\section{The non-central force between two point dipoles}

\subsection*{Premises and conventions}

Two molecules $A$ and $B$ are at rest in vacuum. Each is a rigid, electrically neutral set of point charges, so that neither polarises the other, and they interact by Coulomb's law. SI units are used, with $k=1/(4\pi\varepsilon_0)$. Each molecule carries a reference point, called its centre, at $\mathbf r_A$ or $\mathbf r_B$, and
\begin{equation}
\mathbf R=\mathbf r_B-\mathbf r_A,\qquad R=|\mathbf R|,\qquad \mathbf n=\mathbf R/R ,
\end{equation}
so that $\mathbf n$ points from $A$ to $B$. The charges $q_\alpha$ of $A$ lie at $\mathbf r_A+\mathbf a_\alpha$ and the charges $q_\beta$ of $B$ at $\mathbf r_B+\mathbf b_\beta$. The dipole moments and their projections on the line of centres are
\begin{equation}
\boldsymbol\mu_A=\sum_\alpha q_\alpha\mathbf a_\alpha,\qquad
\boldsymbol\mu_B=\sum_\beta q_\beta\mathbf b_\beta,\qquad
p_A=\boldsymbol\mu_A\cdot\mathbf n,\qquad p_B=\boldsymbol\mu_B\cdot\mathbf n .
\end{equation}
A dipole thus points from negative to positive charge. The magnitudes $\mu_A$ and $\mu_B$ are taken to be nonzero, and they define the scales of energy and force
\begin{equation}
U_0=\frac{k\mu_A\mu_B}{R^3},\qquad F_0=\frac{3U_0}{R}=\frac{3\mu_A\mu_B}{4\pi\varepsilon_0R^4}.
\label{eq:scales}
\end{equation}
A force is called central if it lies along $\pm\mathbf n$. A positive component of the force on $B$ along $\mathbf n$ is a repulsion. Repeated Cartesian indices $i,j$ are summed.

\subsection*{Problem 1. The interaction energy}

Expand the Coulomb energy of the two molecules in the positions of the charges relative to their centres. Find the first term that survives for neutral molecules, and state the limit in which it is the whole energy.

\paragraph{Solution.}
The energy of interaction is
\begin{equation}
U=k\sum_{\alpha,\beta}\frac{q_\alpha q_\beta}{|\mathbf R+\mathbf b_\beta-\mathbf a_\alpha|}.
\end{equation}
Suppose that $\max|\mathbf a_\alpha|+\max|\mathbf b_\beta|<R$. Then each vector $\mathbf x=\mathbf b_\beta-\mathbf a_\alpha$ is shorter than $R$, and the expansion by orders in $\mathbf x$,
\begin{equation}
\frac{1}{|\mathbf R+\mathbf x|}=\frac1R+x_i\,\partial_i\frac1R+\frac12x_ix_j\,\partial_i\partial_j\frac1R+\dots ,
\end{equation}
converges; here $\partial_i=\partial/\partial R_i$. A term that contains no component of $\mathbf a_\alpha$ is multiplied by $\sum_\alpha q_\alpha=0$, and a term that contains no component of $\mathbf b_\beta$ by $\sum_\beta q_\beta=0$. The orders zero and one therefore vanish. In second order the two cross terms of $x_ix_j$ remain. They contribute equally, because $\partial_i\partial_j$ is symmetric, and together give $-k\mu_{A,i}\,\mu_{B,j}\,\partial_i\partial_j(1/R)$. With
\begin{equation}
\partial_i\partial_j\frac1R=\frac{3n_in_j-\delta_{ij}}{R^3}
\end{equation}
this becomes
\begin{equation}
U=\frac{k}{R^3}\left(\boldsymbol\mu_A\cdot\boldsymbol\mu_B-3p_Ap_B\right).
\label{eq:U}
\end{equation}

Now multiply all the vectors $\mathbf a_\alpha$ and $\mathbf b_\beta$ by a factor $s$, and divide all charges by $s$. The dipole moments are unchanged, while the term of order $l$ in the expansion is multiplied by $s^{l-2}$. As $s\to0$ the terms with $l\ge3$ vanish and Eq.~\eqref{eq:U} is the whole energy. This limit defines two point dipoles, and it is assumed below wherever no finite size is specified.

\subsection*{Problem 2. The force on each dipole}

Calculate the force on $B$ from Eq.~\eqref{eq:U}, holding both dipole vectors fixed in space. Show that the force on $A$ is its opposite.

\paragraph{Solution.}
A displacement of $B$ at fixed $\mathbf r_A$ changes $\mathbf R$ by the same vector, so $\mathbf F_B=-\nabla U$, where $\nabla$ acts on $\mathbf R$. The unit vector $\mathbf n$ depends on $\mathbf R$ and has to be differentiated as well. We therefore write the energy as
\begin{equation}
U=k\left[\frac{\boldsymbol\mu_A\cdot\boldsymbol\mu_B}{R^3}
-3\,\frac{(\boldsymbol\mu_A\cdot\mathbf R)(\boldsymbol\mu_B\cdot\mathbf R)}{R^5}\right].
\end{equation}
The rules $\nabla R^{-m}=-m\,\mathbf n/R^{m+1}$ and $\nabla(\boldsymbol\mu\cdot\mathbf R)=\boldsymbol\mu$ give, for the two terms,
\begin{align}
\nabla\frac{\boldsymbol\mu_A\cdot\boldsymbol\mu_B}{R^3}
&=-\frac{3(\boldsymbol\mu_A\cdot\boldsymbol\mu_B)\,\mathbf n}{R^4},\\
\nabla\frac{(\boldsymbol\mu_A\cdot\mathbf R)(\boldsymbol\mu_B\cdot\mathbf R)}{R^5}
&=\frac{p_B\boldsymbol\mu_A+p_A\boldsymbol\mu_B-5p_Ap_B\,\mathbf n}{R^4}.
\end{align}
Collecting them and reversing the sign, we obtain
\begin{equation}
\begin{split}
\mathbf F_B=\frac{3}{4\pi\varepsilon_0R^4}\Big[&(\boldsymbol\mu_A\cdot\mathbf n)\,\boldsymbol\mu_B
+(\boldsymbol\mu_B\cdot\mathbf n)\,\boldsymbol\mu_A\\
&+(\boldsymbol\mu_A\cdot\boldsymbol\mu_B)\,\mathbf n
-5(\boldsymbol\mu_A\cdot\mathbf n)(\boldsymbol\mu_B\cdot\mathbf n)\,\mathbf n\Big].
\end{split}
\label{eq:F}
\end{equation}

A displacement of $A$ changes $\mathbf R$ by the opposite vector. Hence
\begin{equation}
\mathbf F_A=+\nabla U=-\mathbf F_B .
\label{eq:third}
\end{equation}
The same follows from Eq.~\eqref{eq:F} by exchanging the labels of the molecules, which reverses $\mathbf n$. The bracket is symmetric in the two dipoles and odd in $\mathbf n$, so it changes sign. The total force on the pair is zero for any orientations.

\subsection*{Problem 3. Radial and transverse parts}

Resolve $\mathbf F_B$ along and across the line of centres. Find all orientations for which the force is central.

\paragraph{Solution.}
Write $\boldsymbol\mu_A=p_A\mathbf n+\boldsymbol\mu_A^\perp$ with $\boldsymbol\mu_A^\perp\cdot\mathbf n=0$, and likewise for $B$. The first two terms in the bracket of Eq.~\eqref{eq:F} each contribute $p_Ap_B$ along $\mathbf n$, which changes the coefficient $-5$ into $-3$. Thus $\mathbf F_B=F_R\,\mathbf n+\mathbf F_\perp$, with
\begin{align}
F_R&=\frac{3k}{R^4}\left(\boldsymbol\mu_A\cdot\boldsymbol\mu_B-3p_Ap_B\right)=\frac{3U}{R},
\label{eq:FR}\\
\mathbf F_\perp&=\frac{3k}{R^4}\left(p_A\boldsymbol\mu_B^\perp+p_B\boldsymbol\mu_A^\perp\right).
\label{eq:Fperp}
\end{align}
The radial force is attractive where the energy is negative and repulsive where it is positive. The transverse force has the same power of $R$, so at fixed $\mathbf n$ and fixed dipoles the direction of the force does not depend on the distance.

The force is central when the bracket in Eq.~\eqref{eq:Fperp} vanishes. There are three cases. If $p_A=p_B=0$, both dipoles are perpendicular to $\mathbf n$, and the force is central whatever the angle between them. If one projection vanishes and the other does not, say $p_A=0$ and $p_B\ne0$, the bracket equals $p_B\boldsymbol\mu_A$, which is not zero. If neither vanishes, the condition reads $\boldsymbol\mu_B^\perp=-(p_B/p_A)\boldsymbol\mu_A^\perp$, or
\begin{equation}
\boldsymbol\mu_B=-\frac{p_B}{p_A}\left(\boldsymbol\mu_A-2p_A\mathbf n\right).
\end{equation}
The vector in parentheses is the mirror image of $\boldsymbol\mu_A$ in a plane perpendicular to $\mathbf n$. The force is therefore central if both dipoles are perpendicular to $\mathbf n$, or if $\boldsymbol\mu_B$ is parallel or antiparallel to that mirror image; the latter case includes two dipoles lying along $\mathbf n$. For all other orientations it is non-central.

\subsection*{Problem 4. The balance of torques}

Two opposite forces that do not act along a common line form a couple. Calculate this couple and the torque on each dipole about its own centre, and show that the total torque on the pair vanishes.

\paragraph{Solution.}
By Eq.~\eqref{eq:third}, the moment of the two forces about any origin is $\mathbf r_A\times\mathbf F_A+\mathbf r_B\times\mathbf F_B=\mathbf R\times\mathbf F_B$. The terms of Eq.~\eqref{eq:F} along $\mathbf n$ drop out of the vector product, leaving
\begin{equation}
\mathbf R\times\mathbf F_B=\frac{3k}{R^3}\,\mathbf n\times\left(p_A\boldsymbol\mu_B+p_B\boldsymbol\mu_A\right).
\label{eq:couple}
\end{equation}

To find the torques, write Eq.~\eqref{eq:U} as $U=-\boldsymbol\mu_B\cdot\mathbf E_A$, where
\begin{equation}
\mathbf E_A=\frac{k}{R^3}\left(3p_A\mathbf n-\boldsymbol\mu_A\right)
\end{equation}
is the field of $A$ at the centre of $B$. Turning $B$ about its centre through an infinitesimal rotation vector $\delta\boldsymbol\chi$ changes its moment by $\delta\boldsymbol\chi\times\boldsymbol\mu_B$ and the energy by $-\delta\boldsymbol\chi\cdot(\boldsymbol\mu_B\times\mathbf E_A)$. The torque is therefore $\boldsymbol\tau_B=\boldsymbol\mu_B\times\mathbf E_A$. The same argument applies to $A$, and so
\begin{equation}
\begin{aligned}
\boldsymbol\tau_A&=\frac{k}{R^3}\left(3p_B\,\boldsymbol\mu_A\times\mathbf n-\boldsymbol\mu_A\times\boldsymbol\mu_B\right),\\
\boldsymbol\tau_B&=\frac{k}{R^3}\left(3p_A\,\boldsymbol\mu_B\times\mathbf n-\boldsymbol\mu_B\times\boldsymbol\mu_A\right).
\end{aligned}
\label{eq:torques}
\end{equation}
In the sum the two products of $\boldsymbol\mu_A$ with $\boldsymbol\mu_B$ cancel. What remains is the negative of Eq.~\eqref{eq:couple}:
\begin{equation}
\boldsymbol\tau_A+\boldsymbol\tau_B+\mathbf R\times\mathbf F_B=\mathbf 0 .
\label{eq:balance}
\end{equation}
The non-central force is thus consistent with the conservation of angular momentum. If the molecules are released, the initial rate of change of their orbital angular momentum is opposite to that of the sum of their rotational angular momenta. Equation~\eqref{eq:balance} also shows that the force is central precisely when $\boldsymbol\tau_A=-\boldsymbol\tau_B$.

\subsection*{Problem 5. Two equal parallel dipoles}

Let $\boldsymbol\mu_A=\boldsymbol\mu_B=\mu\,\mathbf e_z$, and let $\theta$ be the angle from $\mathbf e_z$ to $\mathbf n$. Find the radial and transverse forces, the extremes of the magnitude of the force at fixed $R$, and the torques.

\paragraph{Solution.}
Choose the $xz$ plane to contain $\mathbf n$, and introduce the right-handed triad
\begin{equation}
\mathbf n=\sin\theta\,\mathbf e_x+\cos\theta\,\mathbf e_z,\qquad
\mathbf e_\theta=\cos\theta\,\mathbf e_x-\sin\theta\,\mathbf e_z,\qquad
\mathbf e_y=\mathbf n\times\mathbf e_\theta ,
\end{equation}
with $0\le\theta\le\pi$. The vector $\mathbf e_\theta$ points towards increasing $\theta$. Then $p_A=p_B=\mu\cos\theta$, and both dipoles have the transverse part $-\mu\sin\theta\,\mathbf e_\theta$. Equations~\eqref{eq:U}, \eqref{eq:FR} and \eqref{eq:Fperp} give $U=U_0(1-3\cos^2\theta)$ and $\mathbf F_B=F_R\,\mathbf n+F_\theta\,\mathbf e_\theta$, where
\begin{equation}
F_R=\frac{3\mu^2\,(1-3\cos^2\theta)}{4\pi\varepsilon_0R^4},\qquad
F_\theta=-\frac{3\mu^2\sin2\theta}{4\pi\varepsilon_0R^4}.
\label{eq:parallel}
\end{equation}
These agree with the polar components of the gradient, $F_R=-\partial U/\partial R$ and $F_\theta=-R^{-1}\partial U/\partial\theta$.

The component $F_\theta$ is negative for $0<\theta<\pi/2$ and positive for $\pi/2<\theta<\pi$. In both ranges it pushes $B$ towards the nearer head-to-tail position on the $z$ axis. The force is central at $\theta=0$ and $\theta=\pi$, where it is an attraction $2F_0$, and at $\theta=\pi/2$, where it is a repulsion $F_0$. The radial part changes sign at $\cos^2\theta=1/3$, that is at $\theta_0=54.7^\circ$ and at $\pi-\theta_0$. There the energy vanishes, while a purely transverse force of magnitude $2\sqrt2\,F_0/3$ remains.

The squared magnitude of the force is
\begin{equation}
|\mathbf F_B|^2=F_0^2\left(1-2\cos^2\theta+5\cos^4\theta\right)
=F_0^2\left[\frac45+5\left(\cos^2\theta-\frac15\right)^2\right].
\label{eq:magnitude}
\end{equation}
The magnitude is greatest, $2F_0$, on the axis. It is least, $2F_0/\sqrt5$, at $\cos^2\theta=1/5$, that is at $\theta_1=63.4^\circ$ and at $\pi-\theta_1$. There is consequently no direction in which the force between parallel dipoles vanishes.

How is the force shared between its radial and transverse parts as $B$ moves around $A$ at fixed $R$? The plot shows $F_R$, $F_\theta$ and $|\mathbf F_B|$ for the two parallel point dipoles, in units of $F_0$, against $\theta$. The two components never vanish together: where $F_R$ passes from attraction to repulsion, at $\theta_0=54.7^\circ$, the transverse force is close to its greatest strength, and the magnitude falls no lower than $0.894\,F_0$, which it reaches at $\theta_1=63.4^\circ$ and at $\pi-\theta_1$.

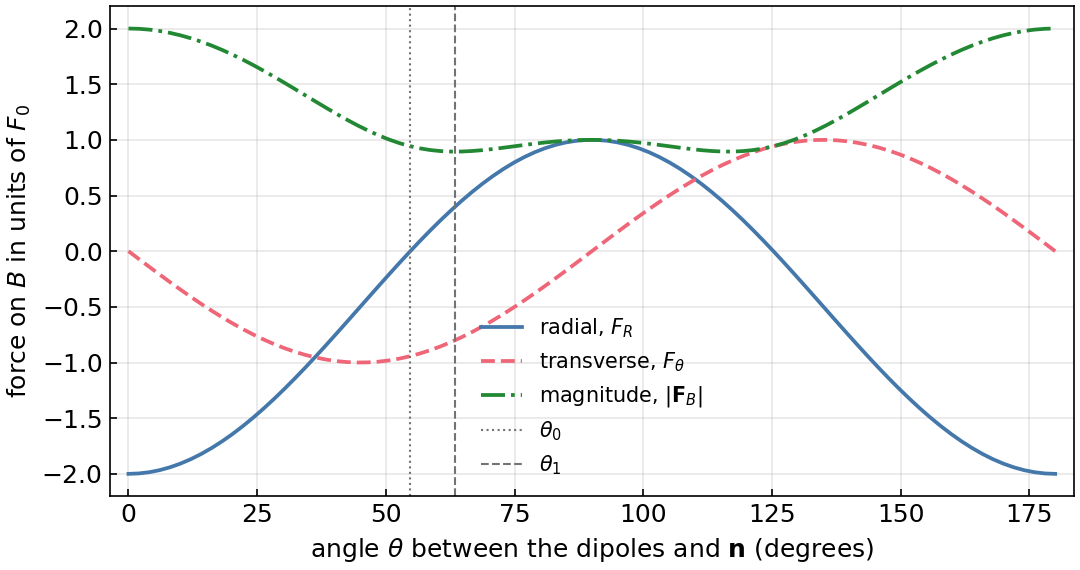

Since $\mathbf e_z\times\mathbf n=\sin\theta\,\mathbf e_y$, Eqs.~\eqref{eq:torques} and \eqref{eq:couple} become
\begin{equation}
\boldsymbol\tau_A=\boldsymbol\tau_B=\tfrac32U_0\sin2\theta\,\mathbf e_y,\qquad
\mathbf R\times\mathbf F_B=-3U_0\sin2\theta\,\mathbf e_y .
\label{eq:partorque}
\end{equation}
For $0<\theta<\pi/2$ the torques turn the dipoles towards the line of centres, while the couple turns that line towards the dipoles.

\subsection*{Problem 6. The transverse force from central forces}

Replace each of the parallel dipoles by charges $\pm q$ at $\pm(d/2)\,\mathbf e_z$ from its centre, with $\mu=qd$ and $\eta=d/R<1$. Add the four Coulomb forces on $B$, recover Eq.~\eqref{eq:parallel} as $\eta\to0$, and find the first correction.

\paragraph{Solution.}
The two pairs of like charges are separated by $\mathbf R$, and the two pairs of unlike charges by $\mathbf R\pm d\,\mathbf e_z$. Hence
\begin{equation}
\mathbf F_B=kq^2\left[\frac{2\mathbf R}{R^3}
-\frac{\mathbf R+d\,\mathbf e_z}{|\mathbf R+d\,\mathbf e_z|^3}
-\frac{\mathbf R-d\,\mathbf e_z}{|\mathbf R-d\,\mathbf e_z|^3}\right].
\end{equation}
Put $D_\pm=(1\pm2\eta\cos\theta+\eta^2)^{1/2}$ and use $kq^2/R^2=F_0/(3\eta^2)$. Projection on $\mathbf n$ and $\mathbf e_\theta$ gives
\begin{equation}
\begin{aligned}
F_R&=\frac{F_0}{3\eta^2}\left[2-\frac{1+\eta\cos\theta}{D_+^3}-\frac{1-\eta\cos\theta}{D_-^3}\right],\\
F_\theta&=\frac{F_0\sin\theta}{3\eta}\left[\frac1{D_+^3}-\frac1{D_-^3}\right].
\end{aligned}
\label{eq:finite}
\end{equation}
The like pairs contribute nothing to $F_\theta$. For $\sin\theta\ne0$ the attractions of the unlike pairs act along lines tilted to opposite sides of $\mathbf n$, and their transverse parts fail to cancel unless $D_+=D_-$. This is how forces that are each central between two charges add up to a non-central force between the molecules.

The energy of the four pairs is $(kq^2/R)(2-1/D_+-1/D_-)$. The generating function of the Legendre polynomials, $1/D_\mp=\sum_l(\pm\eta)^lP_l(\cos\theta)$, shows that the term $l=0$ and all odd terms cancel:
\begin{equation}
U=-2U_0\left[P_2(\cos\theta)+\eta^2P_4(\cos\theta)+O(\eta^4)\right],
\end{equation}
where $P_2(x)=(3x^2-1)/2$ and $P_4(x)=(35x^4-30x^2+3)/8$. At fixed $q$ and $d$ the two terms vary as $R^{-3}$ and $R^{-5}$. Taking the negative gradient, we find
\begin{equation}
\begin{aligned}
F_R&=F_0\left[1-3\cos^2\theta-\tfrac{10}{3}\eta^2P_4(\cos\theta)+O(\eta^4)\right],\\
F_\theta&=-F_0\sin2\theta\left[1+\tfrac56\eta^2\left(7\cos^2\theta-3\right)+O(\eta^4)\right].
\end{aligned}
\label{eq:series}
\end{equation}
The limit $\eta\to0$ at fixed $\mu$ is Eq.~\eqref{eq:parallel}, and for this arrangement of charges the first correction is of order $(d/R)^2$.

\subsection*{Problem 7. Random orientations}

Let the directions of the two point dipoles be independent and uniformly distributed over the sphere, with $\mathbf R$ fixed. What fraction of the mean square force is transverse?

\paragraph{Solution.}
Write $\boldsymbol\mu_A=\mu_A\mathbf u$ and $\boldsymbol\mu_B=\mu_B\mathbf w$, and take the third Cartesian axis along $\mathbf n$. Equations~\eqref{eq:FR} and \eqref{eq:Fperp} read
\begin{equation}
\begin{aligned}
F_R&=F_0\,(u_1w_1+u_2w_2-2u_3w_3),\\
\mathbf F_\perp&=F_0\,(u_3w_1+u_1w_3,\;u_3w_2+u_2w_3,\;0).
\end{aligned}
\end{equation}
For a uniformly distributed unit vector, $\langle u_i\rangle=0$ and $\langle u_iu_j\rangle=\delta_{ij}/3$. The mean force therefore vanishes. Each of the nine products $u_iw_j$ has the mean square $1/9$, and different products are uncorrelated. Adding the squares of the coefficients gives
\begin{equation}
\langle F_R^2\rangle=\frac{1+1+4}{9}F_0^2=\frac23F_0^2,\qquad
\langle|\mathbf F_\perp|^2\rangle=\frac49F_0^2 .
\label{eq:rms}
\end{equation}
The sum is $10F_0^2/9$. The transverse part thus supplies $2/5$ of the mean square force, at any separation and for any magnitudes of the two moments.

\subsection*{Problem 8. Two water molecules at 5 \AA}

Two H$_2$O molecules of a process gas have their centres 5~\AA{} apart. Model each as a rigid point dipole with an assumed moment of 1.9~debye; the results of (a)--(d) belong to this model.
(a) Find the scales $U_0$ and $F_0$.
(b) Tabulate the energy and force for parallel dipoles, and check the balance of torques at $\theta=\pi/4$.
(c) Treat the crossed arrangement, with $\boldsymbol\mu_A$ along $\mathbf n$ and $\boldsymbol\mu_B$ perpendicular to it.
(d) Give the root-mean-square forces for uniformly random orientations.
(e) Recalculate the force on parallel dipoles at $\theta=\pi/4$ for the charge pairs of Problem~6, with an assumed length $d=1$~\AA{} and the same moment.

\paragraph{Solution.}
(a) In terms of the elementary charge $e$, the moment is $\mu=0.396\,e$\,\AA. Equation~\eqref{eq:scales} gives
\begin{equation}
U_0=18.0\ \mathrm{meV},\qquad F_0=17.3\ \mathrm{pN}.
\end{equation}

(b) The energy of Problem~5 and Eqs.~\eqref{eq:parallel} and \eqref{eq:magnitude} give the following values. Replacing $\theta$ by $\pi-\theta$ reverses $F_\theta$ and leaves the other entries unchanged.
\begin{center}
\begin{tabular}{lrrrr}
\hline
$\theta$ & $U$ (meV) & $F_R$ (pN) & $F_\theta$ (pN) & $|\mathbf F_B|$ (pN)\\
\hline
$0$ & $-36.1$ & $-34.7$ & $0$ & $34.7$\\
$\pi/6$ & $-22.5$ & $-21.7$ & $-15.0$ & $26.4$\\
$\pi/4$ & $-9.0$ & $-8.7$ & $-17.3$ & $19.4$\\
$\theta_0$ & $0$ & $0$ & $-16.3$ & $16.3$\\
$\theta_1$ & $7.2$ & $6.9$ & $-13.9$ & $15.5$\\
$\pi/2$ & $18.0$ & $17.3$ & $0$ & $17.3$\\
\hline
\end{tabular}
\end{center}
At $\theta=\pi/4$ the transverse force is twice the radial attraction, so the force on $B$ makes an angle of $63.4^\circ$ with the direction towards $A$. By Eq.~\eqref{eq:partorque} each molecule feels a torque of $27.0$~meV along $\mathbf e_y$, torques being expressed as energy per radian. The couple is $RF_\theta=-54.1$~meV and cancels their sum.

(c) Take $\mathbf n=\mathbf e_z$, $\boldsymbol\mu_A=\mu\,\mathbf e_z$ and $\boldsymbol\mu_B=\mu\,\mathbf e_x$. Then $p_A=\mu$, $p_B=0$ and $\boldsymbol\mu_A\cdot\boldsymbol\mu_B=0$, so the energy and the radial force vanish. The first term of Eq.~\eqref{eq:F} survives and gives $\mathbf F_B=F_0\,\mathbf e_x$, a force of $17.3$~pN at right angles to the line of centres. The torques of Eq.~\eqref{eq:torques} lie along $\mathbf e_y$ and are unequal:
\begin{equation}
\tau_{A,y}=-U_0=-18.0\ \mathrm{meV},\qquad
\tau_{B,y}=-2U_0=-36.1\ \mathrm{meV}.
\end{equation}
The couple $RF_0=3U_0=54.1$~meV balances them, as Eq.~\eqref{eq:balance} requires.

(d) By Eq.~\eqref{eq:rms} the root-mean-square radial force is $\sqrt{2/3}\,F_0=14.1$~pN, and the root-mean-square transverse force is $2F_0/3=11.6$~pN.

(e) The charges have the magnitude $q=\mu/d=0.396\,e$, and $\eta=0.20$. The Coulomb sum, Eq.~\eqref{eq:finite}, gives
\begin{equation}
F_R=-7.71\ \mathrm{pN},\qquad F_\theta=-17.6\ \mathrm{pN},
\end{equation}
and the expansion through order $\eta^2$, Eq.~\eqref{eq:series}, gives $-7.73$~pN and $-17.6$~pN. Relative to the point dipoles, the finite length weakens the radial attraction by $11$\,\% and strengthens the transverse force by $1.4$\,\%. In both models, two parallel molecules at 5~\AA{} and $\theta=\pi/4$ exert equal and opposite forces on each other whose component across the line of centres is larger in magnitude than the component along it.